\section*{Thermal-mismatch cracking of a relaxed film}

I want the film thickness above which cooling from the growth temperature supplies enough elastic energy to drive a crack through a relaxed film. My conventions are these. Tensile stress and strain are positive. The $x$ axis points from the film surface into the substrate, $y$ is normal to the crack plane, and $z$ is the direction in which the crack runs. The film occupies $0<x<h$. Film and substrate are isotropic, linearly elastic and share Young's modulus $E$ and Poisson ratio $\nu$. The substrate is taken as infinitely thick, so it stays flat and free of mismatch stress.

\subsection*{Problem 1: the strain left by cooling}

A film is fully relaxed at the growth temperature $T_g$. It is then cooled to $T_r$ while its dislocation content stays frozen. Find its in-plane strain at $T_r$, and say when it is tensile.

\textbf{Solution.} I follow one patch of film. Let $L_f(T)$ be the in-plane length it would have if I detached it, with its dislocations as they are after growth. Let $L_s(T)$ be the length of the substrate patch beneath it. The attached film has length $L_s$, so its logarithmic elastic strain is
\begin{equation}
\varepsilon(T)=\ln\frac{L_s(T)}{L_f(T)} .
\end{equation}
The expansion coefficients are $\alpha_s=d\ln L_s/dT$ and $\alpha_f=d\ln L_f/dT$. Differentiation gives $d\varepsilon/dT=\alpha_s-\alpha_f$, and integration gives
\begin{equation}
\varepsilon(T_r)=\varepsilon(T_g)+\int_{T_g}^{T_r}(\alpha_s-\alpha_f)\,dT .
\end{equation}
Full relaxation at growth means $\varepsilon(T_g)=0$. Exchanging the limits then yields
\begin{equation}
\varepsilon=\int_{T_r}^{T_g}(\alpha_f-\alpha_s)\,dT .
\end{equation}
Since $T_g>T_r$, a film that expands more than its substrate throughout the interval ends up in tension. It wants to shrink further than the substrate lets it.

The engineering strain is $e^{\varepsilon}-1=\varepsilon+\varepsilon^2/2+\dots$, so the two measures differ by the relative amount $\varepsilon/2$ in leading order. From here on I work to first order in strain and use one symbol for both.

The formula before relaxation was imposed is worth keeping. If some strain $\varepsilon_g$ survives at the growth temperature, it adds to the thermal part. A compressive remainder, $\varepsilon_g<0$, reduces the tension at $T_r$.

\subsection*{Problem 2: from strain to stress}

The film surface is free and the in-plane strain is $\varepsilon$ along both $y$ and $z$. Find the film stress.

\textbf{Solution.} The free surface and the uniformity of the film give $\sigma_{xx}=0$ through the thickness. Hooke's law for the two in-plane directions reads
\begin{equation}
\varepsilon=\frac{\sigma_{yy}-\nu\sigma_{zz}}{E},\qquad
\varepsilon=\frac{\sigma_{zz}-\nu\sigma_{yy}}{E}.
\end{equation}
Subtraction gives $\sigma_{yy}=\sigma_{zz}$, and I call the common value $\sigma$. Substitution gives
\begin{equation}
\sigma=\frac{E\,\varepsilon}{1-\nu}.
\end{equation}
Linear elasticity ties the stress to the present strain, whatever the path of cooling. The constants $E$ and $\nu$ are therefore those at $T_r$.

The elastic energy stored per unit film area follows from the two equal in-plane contributions:
\begin{equation}
w=h\,\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=\frac{(1-\nu)\sigma^2h}{E}.
\end{equation}
I shall compare this with the energy a crack releases.

\subsection*{Problem 3: what a channel crack releases}

A crack cuts the film from its surface down to the interface and runs along $z$. It is already long compared with $h$, so its front advances without changing shape. The remote boundaries are held fixed. Express the energy released per unit of new crack area by the opening of the crack far behind the front.

\textbf{Solution.} Let the front advance by a unit length. Because the front keeps its shape, the net effect is to remove a unit slice of uncracked film far ahead and to add a unit slice of cracked film far behind. I need the energy difference between these two slices.

I make the cut in the stressed film and hold its faces together with the traction $\sigma$ that acted there before. Nothing has moved, so the energy is unchanged. Then I lower the traction in proportion from $\sigma$ to zero. The opening grows linearly from zero to its final profile $\delta(x)$, and the body does the work
\begin{equation}
W=\frac{\sigma}{2}\int_0^h\delta(x)\,dx
\end{equation}
on whatever holds the faces. The fixed remote boundaries do no work, so $W$ is the energy released per unit length of channel.

Far behind the front the added displacements do not depend on $z$. The opening is thus a plane-strain problem with modulus
\begin{equation}
E'=\frac{E}{1-\nu^2}.
\end{equation}
With elastically matched materials, $h$ is the one length in this problem. Linearity and dimensions then fix the form
\begin{equation}
\int_0^h\delta\,dx=2Z\,\frac{\sigma h^2}{E'} ,
\end{equation}
where $Z$ is a pure number. The new crack area per unit length is $h$, so the energy release rate is
\begin{equation}
G=\frac{W}{h}=Z\,\frac{\sigma^2h}{E'}=\frac{Z(1-\nu^2)\sigma^2h}{E}.
\end{equation}
With $Z>0$, the opening area has the sign of $\sigma$. For a compressed film, traction-free faces would need a negative opening area, which means overlapping matter. The formula therefore applies to tension.

What remains is $Z$. I find it in two steps.

\subsection*{Problem 4: a quarter-plane with power-law stress}

By superposition, $\delta$ is the opening of a crack in an unstressed half-space whose faces carry $\sigma_{yy}=-\sigma$. By mirror symmetry I treat the quarter-plane $x>0$, $y>0$. The surface $x=0$ is free, and the line $y=0$ carries no shear. Let $u(x)$ be the displacement $u_y$ on $y=0$. For stresses that vary as $x^{-1-q}$ on this line, find the ratio of $\sigma_{yy}$ to $u'=du/dx$.

\textbf{Solution.} I use polar coordinates with $\theta=0$ on the crack line and $\theta=\pi/2$ on the free surface. The Airy function $\phi=r^{1-q}f(\theta)$ is biharmonic when
\begin{equation}
\begin{aligned}
f={}&A\cos(1-q)\theta+C\cos(1+q)\theta\\
&+b\,[(1+q)\sin(1-q)\theta-(1-q)\sin(1+q)\theta].
\end{aligned}
\end{equation}
The sine terms are combined so that $f'(0)=0$, which removes the shear stress on the crack line. I write $S=\sin(\pi q/2)$ and $c=\cos(\pi q/2)$. The free surface requires $f(\pi/2)=f'(\pi/2)=0$, that is
\begin{equation}
(A-C)S+2qbc=0,\qquad
[(1-q)A+(1+q)C]\,c=2(1-q^2)bS .
\end{equation}
Solving for the coefficients,
\begin{equation}
\begin{aligned}
A&=b\left[(1-q^2)\frac{S}{c}-q(1+q)\frac{c}{S}\right],\\
C&=b\left[(1-q^2)\frac{S}{c}+q(1-q)\frac{c}{S}\right].
\end{aligned}
\end{equation}
Their sum is $f(0)=2b(S^2-q^2)/(Sc)$. On the crack line $\sigma_{yy}=\partial^2\phi/\partial r^2$, hence
\begin{equation}
\sigma_{yy}=-q(1-q)f(0)\,x^{-1-q}.
\end{equation}

For the displacement I start from the identity
\begin{equation}
\frac{\partial^2u_y}{\partial x^2}=2\frac{\partial\varepsilon_{xy}}{\partial x}-\frac{\partial\varepsilon_{xx}}{\partial y}.
\end{equation}
On $y=0$ the shear vanishes for every $x$, so the first term drops. Equilibrium gives $\partial\sigma_{yy}/\partial y=-\partial\sigma_{xy}/\partial x=0$ there. The remaining term contains $\sigma_{xx}$ alone, and because $\sigma_{xx}+\sigma_{yy}=\nabla^2\phi$,
\begin{equation}
u''=-\frac{1}{E'}\frac{\partial}{\partial y}\nabla^2\phi
=-\frac{4q(1-q^2)b}{E'}\,x^{-2-q}.
\end{equation}
The power-law integral of this is $u'=4q(1-q)b\,x^{-1-q}/E'$. Division gives
\begin{equation}
\frac{\sigma_{yy}}{u'}=-\frac{E'}{2}\tan\!\left(\frac{\pi q}{2}\right)H(q),\qquad
H(q)=1-\frac{q^2}{\sin^2(\pi q/2)} .
\end{equation}

\subsection*{Problem 5: the number $Z$}

Use this ratio to find the opening area of the crack and hence $Z$.

\textbf{Solution.} I set $h=1$ for the moment. The conditions on $y=0$ are $\sigma_{yy}=-\sigma$ for $x<1$ and $u=0$ for $x>1$. I define the transforms
\begin{equation}
U(q)=\int_0^1u'(x)\,x^q\,dx,\qquad
\Sigma(q)=\int_1^\infty\sigma_{yy}(x)\,x^q\,dx .
\end{equation}
A bounded slope at the crack mouth makes $U$ analytic for $\mathrm{Re}\,q>-1$. A stress that decays at least as $1/x$ makes $\Sigma$ analytic for $\mathrm{Re}\,q<0$. The inverse Mellin transform builds both fields from powers $x^{-1-q}$, so Problem 4 relates them in a strip just left of the imaginary axis:
\begin{equation}
-\frac{\sigma}{1+q}+\Sigma(q)=-\frac{E'}{2}\tan\!\left(\frac{\pi q}{2}\right)H(q)\,U(q).
\end{equation}

This is a Wiener--Hopf equation. I split the coefficient into one factor for each half-plane. The reflection formula of the gamma function gives
\begin{equation}
\tan\frac{\pi q}{2}=-\frac{\Gamma(\frac{1+q}{2})}{\Gamma(1+\frac q2)}\,
\frac{\Gamma(\frac{1-q}{2})}{\Gamma(-\frac q2)} .
\end{equation}
The first fraction is analytic and nonzero for $\mathrm{Re}\,q>-1$, the second for $\mathrm{Re}\,q<0$.

On the imaginary axis, $q=i\xi$, the other factor is
\begin{equation}
H(i\xi)=1-\frac{\xi^2}{\sinh^2(\pi\xi/2)} .
\end{equation}
It is even in $\xi$ and tends to 1 at large $|\xi|$. It is positive because $\sinh(\pi\xi/2)>\pi\xi/2>\xi$ for $\xi>0$, and its limit at $\xi=0$ is $1-4/\pi^2$. It therefore has no zeros in some thin strip around the axis. Cauchy's formula for its logarithm gives $H(q)=H_+(q)H_+(-q)$, with
\begin{equation}
\ln H_+(q)=\frac{q}{\pi}\int_0^\infty\frac{\ln H(i\xi)}{q^2+\xi^2}\,d\xi,\qquad \mathrm{Re}\,q>0 ,
\end{equation}
continued analytically into the strip. I collect the factors as
\begin{equation}
R(q)=\frac{\Gamma(\frac{1+q}{2})}{\Gamma(1+\frac q2)}H_+(q),\qquad
L(q)=\frac{\Gamma(\frac{1-q}{2})}{\Gamma(-\frac q2)}H_+(-q).
\end{equation}
The right-hand side of the equation is now $(E'/2)RLU$. I divide by $L$ and move the pole at $q=-1$ to the side that is analytic on the right:
\begin{equation}
\frac{E'}{2}RU+\frac{\sigma}{(1+q)L(-1)}
=\frac{\Sigma}{L}-\frac{\sigma}{1+q}\left[\frac1{L(q)}-\frac1{L(-1)}\right].
\end{equation}
The left side is analytic to the right of the strip, the right side to the left of it. Together they form one entire function. The crack-tip fields vary as the inverse square root of the distance from the tip, so $U$ and $\Sigma$ vanish at large $|q|$ in their half-planes. Both sides then tend to zero, and Liouville's theorem makes the entire function zero. Hence
\begin{equation}
U(q)=-\frac{2\sigma}{E'(1+q)\,L(-1)\,R(q)} .
\end{equation}

The area follows from a single value of $U$. Integration by parts, with $u(1)=0$, gives $\int_0^1u\,dx=-U(1)$. The gamma functions give $L(-1)=H_+(1)/\sqrt\pi$ and $R(1)=2H_+(1)/\sqrt\pi$, so
\begin{equation}
\int_0^1\delta\,dx=-2U(1)=\frac{\pi\sigma}{E'H_+(1)^2}.
\end{equation}
I compare this with the definition of $Z$ in Problem 3 at $h=1$:
\begin{equation}
Z=\frac{\pi}{2H_+(1)^2}
=\frac{\pi}{2}\exp\left\{-\frac{2}{\pi}\int_0^\infty
\frac{\ln\left[1-\xi^2/\sinh^2(\pi\xi/2)\right]}{1+\xi^2}\,d\xi\right\}.
\end{equation}
Numerical integration gives $Z=$ 1.976. The logarithm is negative, so $Z$ exceeds $\pi/2$.

\subsection*{Problem 6: the cracking thickness}

Let $\gamma$ be the free energy per unit area of one crack face. Find the thickness above which a long channel crack can advance. Then express it through the thermal strain.

\textbf{Solution.} Each unit of crack area creates two faces and costs $2\gamma$. Griffith's condition for reversible advance is $G=2\gamma$. Because $G$ is proportional to $h$, the equality picks out one thickness,
\begin{equation}
h_c=\frac{2\gamma E}{Z(1-\nu^2)\sigma^2}.
\end{equation}
For $h>h_c$ the film releases more energy than the new faces cost, and channel cracks are possible. For $h<h_c$ the balance forbids the advance. The condition concerns a crack that is already long. It contains no barrier for nucleating one, which is why I say that cracks are possible above $h_c$, and not that they must appear.

With $\sigma=E\varepsilon/(1-\nu)$ one power of $E$ survives in the denominator:
\begin{equation}
h_c=\frac{2\gamma(1-\nu)}{Z(1+\nu)E\,\varepsilon^2}.
\end{equation}
At fixed strain, $\gamma$ and $\nu$, a larger $E$ lowers $h_c$. At fixed stress, $\gamma$ and $\nu$, the first form gives the opposite trend. I therefore have to state whether strain or stress is held fixed, and cooling fixes the strain.

The stored energy of Problem 2 gives a picture of the release. Per unit length of channel the crack frees $Gh$. Dividing by $w$ gives the width of film that stores this much:
\begin{equation}
\frac{Gh}{w}=Z(1+\nu)\,h .
\end{equation}
The width scales with the film thickness. The energy freed per unit length thus grows as $h^2$, while the surface cost grows as $h$, and this difference in powers produces the threshold.

\subsection*{Problem 7: a GaAs-type film on silicon}

A relaxed model film standing for GaAs on Si is grown at the low temperature of 400\,$^\circ$C and cooled elastically to 20\,$^\circ$C. Find its strain, stress and cracking thickness. Judge films of 2000\,nm and 5000\,nm. Then find what a higher growth temperature, another expansion coefficient and incomplete relaxation would do.

\textbf{Data.} For silicon I use the compiled linear expansion $\alpha_s=$ 2.6\,ppm/K (Kaye and Laby Online), and I assume that it stays constant over the cooling interval. For the film I assume a constant $\alpha_f=$ 6\,ppm/K. For the common elastic solid I assume $E=$ 100\,GPa and $\nu=$ 0.3, and for each crack face $\gamma=$ 1\,J/m$^2$. The results below belong to this model.

\textbf{Solution.} With constant coefficients the integral of Problem 1 becomes a product:
\begin{equation}
\varepsilon=(\alpha_f-\alpha_s)(T_g-T_r).
\end{equation}
The temperature drop is 380\,K and the strain is 0.129\,\%. It is positive, so the film is in tension. The stress is $\sigma=E\varepsilon/(1-\nu)=$ 0.185\,GPa. The cracking thickness is then
\begin{equation}
h_c=\frac{2\gamma E}{Z(1-\nu^2)\sigma^2},
\end{equation}
which evaluates to 3.27\,$\mu$m. The strip of film that stores the energy freed by one crack is 2.57 film thicknesses wide.

\emph{The two films.} The film of 2000\,nm offers $G=$ 1.22\,J/m$^2$, less than the cost $2\gamma$, so a channel crack cannot advance in it. The film of 5000\,nm offers 3.06\,J/m$^2$, more than the cost, and cracks are possible. A shorter cooling interval would bring the thicker film to its threshold. Since $G\propto(T_g-T_r)^2h$, the largest allowed drop for thickness $h$ is
\begin{equation}
(T_g-T_r)_{\max}=(T_g-T_r)\sqrt{h_c/h},
\end{equation}
with $h_c$ and $T_g-T_r$ on the right taken from the present case. This puts the highest growth temperature for the thicker film at 327\,$^\circ$C.

\emph{Growth temperature.} If the same film relaxes fully at 600\,$^\circ$C, the inverse-square dependence on the temperature drop lowers $h_c$ to 1.40\,$\mu$m. Growth at the lower temperature raises the permitted thickness by a factor of 2.33. The gain presupposes that the film is fully relaxed in both cases.

The cracking thickness falls as the growth temperature rises, and it passes first the thicker and then the thinner of the two films, whose thicknesses are the horizontal lines. The curve is $h_c$ for full relaxation at $T_g$ and cooling to 20\,$^\circ$C, with $\alpha_f=$ 6\,ppm/K, $\alpha_s=$ 2.6\,ppm/K, $E=$ 100\,GPa, $\nu=$ 0.3 and $\gamma=$ 1\,J/m$^2$ held fixed. Channel cracks are possible in a film wherever its line lies above the curve.

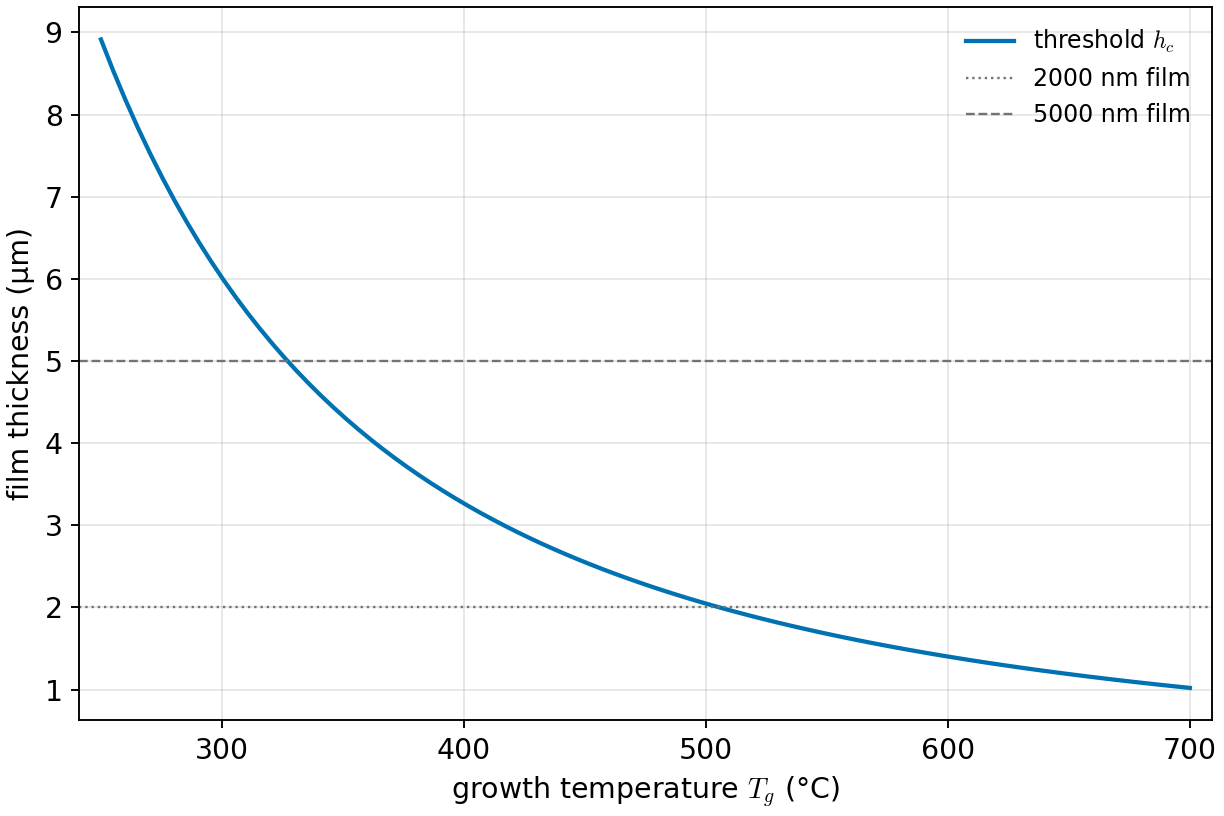

\emph{Expansion coefficient.} The threshold varies as the inverse square of the difference of the two coefficients. I vary the assumed $\alpha_f$ with all else fixed:

\begin{center}
\begin{tabular}{ccc}
$\alpha_f$ (ppm/K) & $\varepsilon$ (\%) & $h_c$ ($\mu$m)\\
\hline
5 & 0.0912 & 6.55\\
6 & 0.129 & 3.27\\
7 & 0.167 & 1.95
\end{tabular}
\end{center}

\emph{Incomplete relaxation.} Suppose dislocations leave an assumed strain $\varepsilon_g=$ −0.03\,\% in the film at the growth temperature. By Problem 1 the strain after cooling is $\varepsilon+\varepsilon_g$, here 0.0992\,\%. It is still tensile, and the threshold becomes
\begin{equation}
h_c'=h_c\left(\frac{\varepsilon}{\varepsilon+\varepsilon_g}\right)^2 ,
\end{equation}
that is, 5.54\,$\mu$m. Plastic relaxation at the growth temperature thus enters the cracking problem directly. Each bit of compressive strain that the dislocations remove during growth is missing later, when it would have offset the thermal tension.